## Convergence of the long-wavelength expansion

Many expect a power series for a smooth function to improve everywhere as terms are added. Scattering from a rough interface shows that smoothness is not enough.

The example is a calculated model of electrons in a silicon inversion layer, confined to one subband and without screening. The scattering rate $1/\tau$ is divided by its long-wavelength limit $1/\tau_0$ and expanded in powers of $(k\Lambda)^2$, where $k$ is the electron's wave number and $\Lambda$ the correlation length of the interface height. The vertical dotted lines mark the Fermi wave number $k_F$ for one electron density.

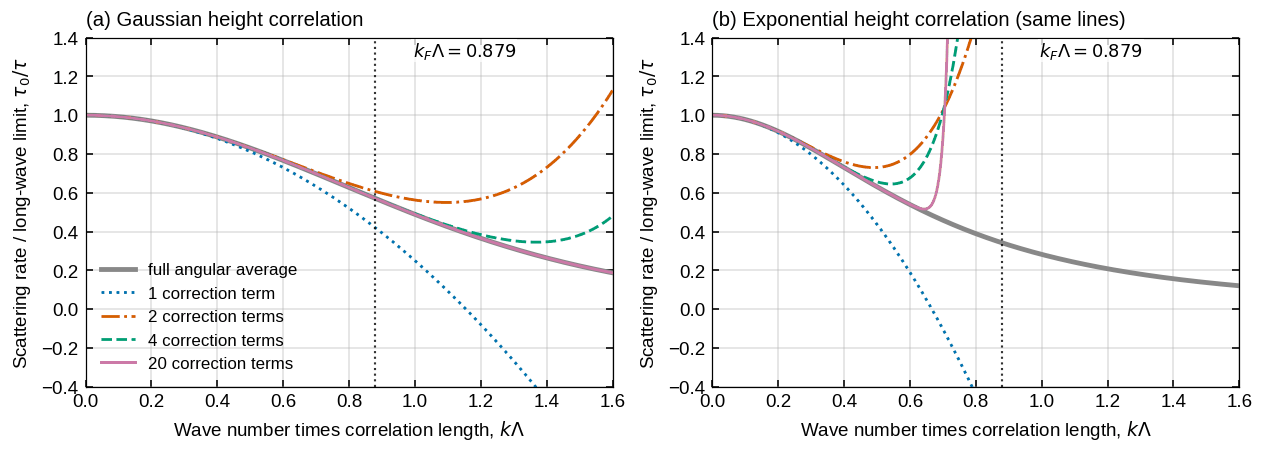

In panel (b), the orange, green and pink curves cross at almost the same place. To its left, adding terms brings the sum closer to the grey full average. To its right the order is reversed: the sum with 20 corrections is the first to leave the top of the panel. The grey curve passes below without a kink or a peak.

The position of this reversal follows from the roughness spectrum. For exponential correlation, the spectrum is proportional to

$$(1+s)^{-3/2},\qquad s=\tfrac12 q^2\Lambda^2,$$

where $\hbar q$ is the momentum transferred in a collision. This function diverges at $s=-1$. No real collision has a negative $s$, yet the divergence limits the series about $s=0$ to $|s|<1$. Backscattering gives the largest transfer, $q=2k$, hence $s=2(k\Lambda)^2$. The expansion therefore converges only for

$$k\Lambda<\frac{1}{\sqrt2}\approx0.71.$$

The Fermi wave number lies beyond this limit, so the rate there has to be found from the full angular average.

For Gaussian correlation, the spectrum is proportional to $e^{-s/2}$, which has no divergence at any finite $s$, real or complex. Its series converges for every $k\Lambda$, and in panel (a) the pink curve covers the grey one across the whole range.